# Appendix: Growth rate, defects and adsorbate coverage in diamond deposition

## Model and conventions

An optical-grade polycrystalline diamond window grows in a microwave plasma that supplies atomic hydrogen and methyl to its surface. The surface is modelled as a fixed density of equivalent growth sites at constant temperature. A fraction $\theta$ of the sites carries a methyl adsorbate; the remaining fraction $1-\theta$ is called free, whether a site is terminated by hydrogen or open. The adsorbates are distributed at random, so a neighbour of any site is occupied with probability $\theta$ and free with probability $1-\theta$. All rates $r$ below are events per site and second, and $[\mathrm H]$ is the concentration of atomic hydrogen in the gas at the surface.

Three processes change the coverage.

1. **Adsorption.** Methyl attaches to free sites at the rate $s(1-\theta)$. At fixed $[\mathrm H]$ and temperature, $s$ is proportional to the methyl concentration at the surface.
2. **Incorporation.** Atomic hydrogen activates an adsorbate at the rate $k_i[\mathrm H]$. The activated adsorbate tries to bond to one neighbouring site, chosen at random. If that site is free, the carbon atom joins the lattice. If it is occupied, the adsorbate is restored at once.
3. **Defect formation.** Two adjacent adsorbates react with each other at a rate $\kappa$ per pair, independent of $[\mathrm H]$. Each event makes one defect and removes both adsorbates.

With $z$ neighbours per site, the number of adjacent adsorbate pairs per site is $z\theta^2/2$, where the factor $1/2$ counts each pair once. The defect rate is therefore

$$r_d=k_d\theta^2,\qquad k_d=\frac{z\kappa}{2}.$$

Incorporation and defect formation each leave the surface with the same density of growth sites. Desorption of adsorbates and etching of the film are left out of the model.

The defect fraction $X=r_d/r_i$ is the number of defects per regularly incorporated carbon atom. The growth rate $G=b\,r_i$ counts regularly incorporated carbon, where $b$ is the thickness added when every site incorporates one atom. Fixed film quality means the specification $X\le X_0$. The attainable growth rate is the largest $G$ that meets it when the methyl supply is free to vary at a given $[\mathrm H]$.

The model parameters are an assumed $k_i$ = 5 × 10⁻¹⁴ cm³/s, an assumed $k_d$ = 0.005 s⁻¹ and an assumed $b$ = 0.1 nm. The specification is $X_0$ = 10⁻⁴. The window is to be grown at $[\mathrm H]$ = 2 × 10¹⁵ cm⁻³ to a thickness of 0.5 mm. The numerical results are those of this model.

## A wrong attempt

**This attempt is wrong, and so is its answer.** It starts from the incorporation rate

$$r_i=k_i[\mathrm H]\,\theta \qquad\text{(wrong at the coverage of this window)}. \tag{W1}$$

The growth rate would then be $G=b\,k_i[\mathrm H]\theta$, which gives the coverage

$$\theta=\frac{G}{b\,k_i[\mathrm H]}. \tag{W2}$$

Division of the defect rate by (W1) and insertion of (W2) yield

$$X=\frac{k_d\theta}{k_i[\mathrm H]}=\frac{k_d}{b\,k_i^2}\,\frac{G}{[\mathrm H]^2}. \tag{W3}$$

With $X=X_0$, the attempt concludes that the attainable growth rate is

$$G_{\mathrm{dil}}=\frac{b\,k_i^2X_0}{k_d}\,[\mathrm H]^2. \tag{W4}$$

For the window, (W4) gives 72 µm per hour, and the required thickness would take 6.94 hours. Both numbers are wrong.

## The symptom

The attempt contains a coverage that it never evaluates. Inserting (W4) into (W2) gives

$$\theta_{\mathrm{dil}}=\frac{X_0k_i[\mathrm H]}{k_d}\equiv u. \tag{1}$$

For the window this is 2. A coverage is a fraction of the sites and cannot exceed one, so the claimed growth rate would need more adsorbates than there are sites to hold them.

The dimensionless number $u$ defined in (1) rises in proportion to $[\mathrm H]$ at a fixed specification. Stronger dissociation of hydrogen therefore raises the coverage that the specification permits: faster incorporation leaves each adsorbate less time to meet a partner, and a more crowded surface produces the same defect fraction. The square law, followed upwards in $[\mathrm H]$, thus leads out of the dilute regime from which it came.

A value of $\theta_{\mathrm{dil}}$ below one does not by itself justify the attempt. At $[\mathrm H]$ = 8 × 10¹⁴ cm⁻³ the formula returns a coverage of 0.800, which is a possible fraction, but the replacement of $1-\theta$ by one is unjustified there. The condition to check is $\theta\ll1$, not merely $\theta<1$.

## The faulty line

The fault is in (W1). An activated adsorbate needs a free neighbouring site, and (W1) sets the probability of finding one equal to one. The incorporation rate that follows from the stated model is

$$r_i=k_i[\mathrm H]\,\theta(1-\theta). \tag{2}$$

The defect rate $k_d\theta^2$ needs no such change, because it already contains the probability that the neighbour is occupied. Crowding therefore acts twice in the same direction: it raises the number of reactive pairs and lowers the chance of regular incorporation.

## The mended derivation

### Growth and defects as functions of coverage

From (2) and the defect rate,

$$G=b\,k_i[\mathrm H]\,\theta(1-\theta), \tag{3}$$

$$X=\frac{k_d}{k_i[\mathrm H]}\,\frac{\theta}{1-\theta}. \tag{4}$$

Multiplication of (4) by $(1-\theta)^2$ leaves $\theta(1-\theta)$ on the right, which (3) expresses through $G$. Hence

$$X=\frac{k_d}{b\,k_i^2}\,\frac{G}{[\mathrm H]^2}\,\frac{1}{(1-\theta)^2}. \tag{5}$$

For $\theta\ll1$ the last factor tends to one and (5) becomes the dilute scaling $X\propto G/[\mathrm H]^2$. At larger coverage the defect fraction at given $G$ and $[\mathrm H]$ is higher by the factor $(1-\theta)^{-2}$.

### Coverage as the control variable

In the steady state, adsorption balances the loss of one adsorbate per incorporation and two per defect:

$$s(1-\theta)=k_i[\mathrm H]\theta(1-\theta)+2k_d\theta^2. \tag{6}$$

Let $\sigma=s/(k_i[\mathrm H])$ and $\varepsilon=k_d/(k_i[\mathrm H])$. Division of (6) by $k_i[\mathrm H](1-\theta)$ gives

$$\sigma=\theta+\frac{2\varepsilon\theta^2}{1-\theta}=\theta(1+2X). \tag{7}$$

The derivative of the middle expression is

$$\frac{d\sigma}{d\theta}=1+\frac{2\varepsilon\theta(2-\theta)}{(1-\theta)^2}>0\qquad(0\le\theta<1).$$

As $\theta$ runs from zero towards one, $\sigma$ rises from zero without bound. Each methyl supply therefore sets one coverage, and each coverage below one can be reached by one methyl supply. The search for the attainable growth rate may be carried out over $\theta$.

### The quality limit

The defect fraction (4) rises with $\theta$. The specification $X\le X_0$ is therefore equivalent to an upper bound on the coverage. Setting $X=X_0$ in (4) gives $\theta/(1-\theta)=u$, so that

$$\theta\le\theta_X=\frac{u}{1+u}. \tag{8}$$

This bound stays below one for every finite $u$, which removes the symptom.

### The attainable growth rate

The growth rate (3) rises with $\theta$ up to $\theta=1/2$ and falls beyond it. There are two cases.

**Case $u\le1$.** The bound (8) lies at or below $1/2$, and the largest permitted growth rate is reached at the bound. Inserting $\theta_X$ into (3) gives

$$G_{\max}=b\,k_i[\mathrm H]\frac{u}{(1+u)^2}=\frac{b\,k_i^2X_0}{k_d}\,\frac{[\mathrm H]^2}{(1+u)^2}. \tag{9}$$

**Case $u>1$.** The maximum at $\theta=1/2$ is permitted, and

$$G_{\max}=\frac{b\,k_i[\mathrm H]}{4}. \tag{10}$$

The defect fraction at this maximum follows from (4) as $X=\varepsilon=X_0/u$, which is below the specification. Crowding, not quality, now limits the growth rate.

The local exponent of the growth rate in case $u\le1$ follows from (9), with $u$ proportional to $[\mathrm H]$:

$$\frac{d\ln G_{\max}}{d\ln[\mathrm H]}=2-\frac{2u}{1+u}=\frac{2}{1+u}. \tag{11}$$

It tends to two for $u\to0$ and falls to one at $u=1$. For $u>1$, (10) gives an exponent of one. The two branches therefore meet at $u=1$ with equal value and equal slope.

If the defect fraction were held at $X=X_0$ instead of being allowed to fall below it, (9) would continue to apply for $u>1$. That growth rate approaches $b\,k_d/X_0$ as $[\mathrm H]\to\infty$. For the window it is 8 µm per hour, below the value from (10), because the surface is then more than half covered.

The plot below shows the attainable growth rate, the growth rate held at $X=X_0$ and the wrong square law (W4) against $[\mathrm H]$, with $X_0$ = 10⁻⁴ and the assumed $k_i$, $k_d$ and $b$ held fixed. Up to $u=1$ the first two coincide and fall increasingly below the square law. Beyond it the attainable growth rate rises linearly, while the one held at $X=X_0$ levels off.

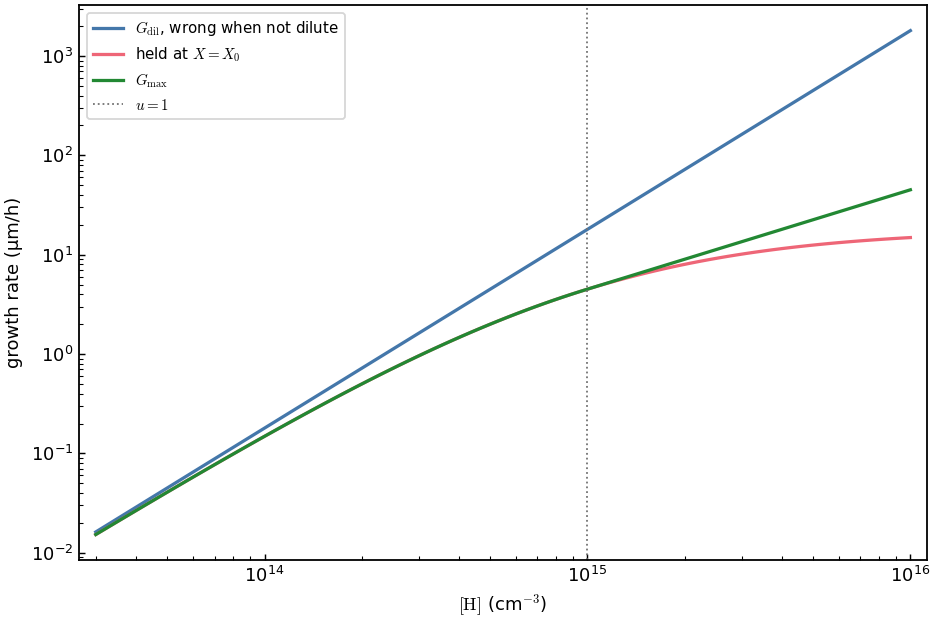

## Size of the error for the window

The ratio of the wrong growth rate (W4) to the attainable one is

$$\frac{G_{\mathrm{dil}}}{G_{\max}}=\begin{cases}(1+u)^2, & u\le1,\\[2pt] 4u, & u>1.\end{cases} \tag{12}$$

The following table evaluates both growth rates at the same specification and the same assumed parameters. The last row is the window.

| $[\mathrm H]$ (cm⁻³) | $u$ | $G_{\mathrm{dil}}$, wrong when not dilute (µm/h) | $G_{\max}$ (µm/h) | Ratio (12) | Local exponent of $G_{\max}$ |
|---|---|---|---|---|---|
| 10¹⁴ | 0.100 | 0.180 | 0.149 | 1.21 | 1.82 |
| 4 × 10¹⁴ | 0.400 | 2.88 | 1.47 | 1.96 | 1.43 |
| 8 × 10¹⁴ | 0.800 | 11.5 | 3.56 | 3.24 | 1.11 |
| 2 × 10¹⁵ | 2 | 72 | 9 | 8 | 1 |

At the window's hydrogen concentration the attainable growth rate is 9 µm per hour. The wrong attempt overstates it by a factor of 8. The required thickness of regularly incorporated carbon takes 55.6 hours instead of the claimed 6.94 hours.

The comparison between the first and last rows shows the same error in the scaling. The hydrogen concentration rises by a factor of 20. The square law predicts a growth rate higher by a factor of 400, whereas the attainable growth rate rises by a factor of 60.5.

### What happens if the wrong answer sets the methyl supply

The error grows when the attempt is used to choose the gas composition. With the free fraction set to one throughout, the balance (6) would read $s=k_i[\mathrm H]\theta+2k_d\theta^2$. At the impossible coverage $\theta_{\mathrm{dil}}=u$ and $X=X_0$ it prescribes

$$\sigma_{\mathrm{dil}}=u(1+2X_0). \tag{13}$$

The supply that gives the attainable growth rate of the window follows from (7) with $\theta=1/2$ and $X=\varepsilon$:

$$\sigma_{\max}=\frac{1+2\varepsilon}{2}. \tag{14}$$

The wrong prescription exceeds the correct one by a factor of 4.00. The coverage it produces is found from the full balance. Multiplication of (7) by $1-\theta$ gives

$$(1-2\varepsilon)\theta^2-(1+\sigma)\theta+\sigma=0. \tag{15}$$

The left side is $\sigma>0$ at $\theta=0$ and $-2\varepsilon<0$ at $\theta=1$. For $2\varepsilon<1$, which holds here, the parabola opens upwards, and the physical solution is the smaller root:

$$\theta=\frac{1+\sigma-\sqrt{(1+\sigma)^2-4(1-2\varepsilon)\sigma}}{2(1-2\varepsilon)}. \tag{16}$$

With $\sigma=\sigma_{\mathrm{dil}}$, the free fraction $1-\theta$ is 9.99 × 10⁻⁵. The defect fraction (4) becomes 0.500, which is 5000 times the specification. The growth rate (3) falls to 3.60 nm per hour. The surplus methyl occupies the sites that incorporation needs, so the film loses both its quality and its growth rate.

### Where the square law may be used

For a tolerated relative overestimate $\delta<3$, (12) requires $(1+u)^2\le1+\delta$. With the definition of $u$ this becomes

$$[\mathrm H]\le\frac{k_d}{k_iX_0}\left(\sqrt{1+\delta}-1\right). \tag{17}$$

For $\delta$ = 0.1 and the assumed parameters the limit is 4.88 × 10¹³ cm⁻³. The window's hydrogen concentration is 41.0 times this limit. A looser specification, meaning a larger $X_0$, lowers the limit, because it admits a higher coverage.

## Result

For randomly distributed adsorbates that need a free neighbour for incorporation, and for defects made by pairs of adjacent adsorbates, the trade-off is

$$X=\frac{k_d}{b\,k_i^2}\,\frac{G}{[\mathrm H]^2(1-\theta)^2}.$$

On a dilute surface, $\theta\ll1$, the defect fraction scales as $G/[\mathrm H]^2$, and the attainable growth rate at fixed quality rises as $[\mathrm H]^2$. As the permitted coverage grows, the exponent falls from two to one. Once half coverage meets the specification, the attainable growth rate is $b\,k_i[\mathrm H]/4$ and rises linearly with $[\mathrm H]$.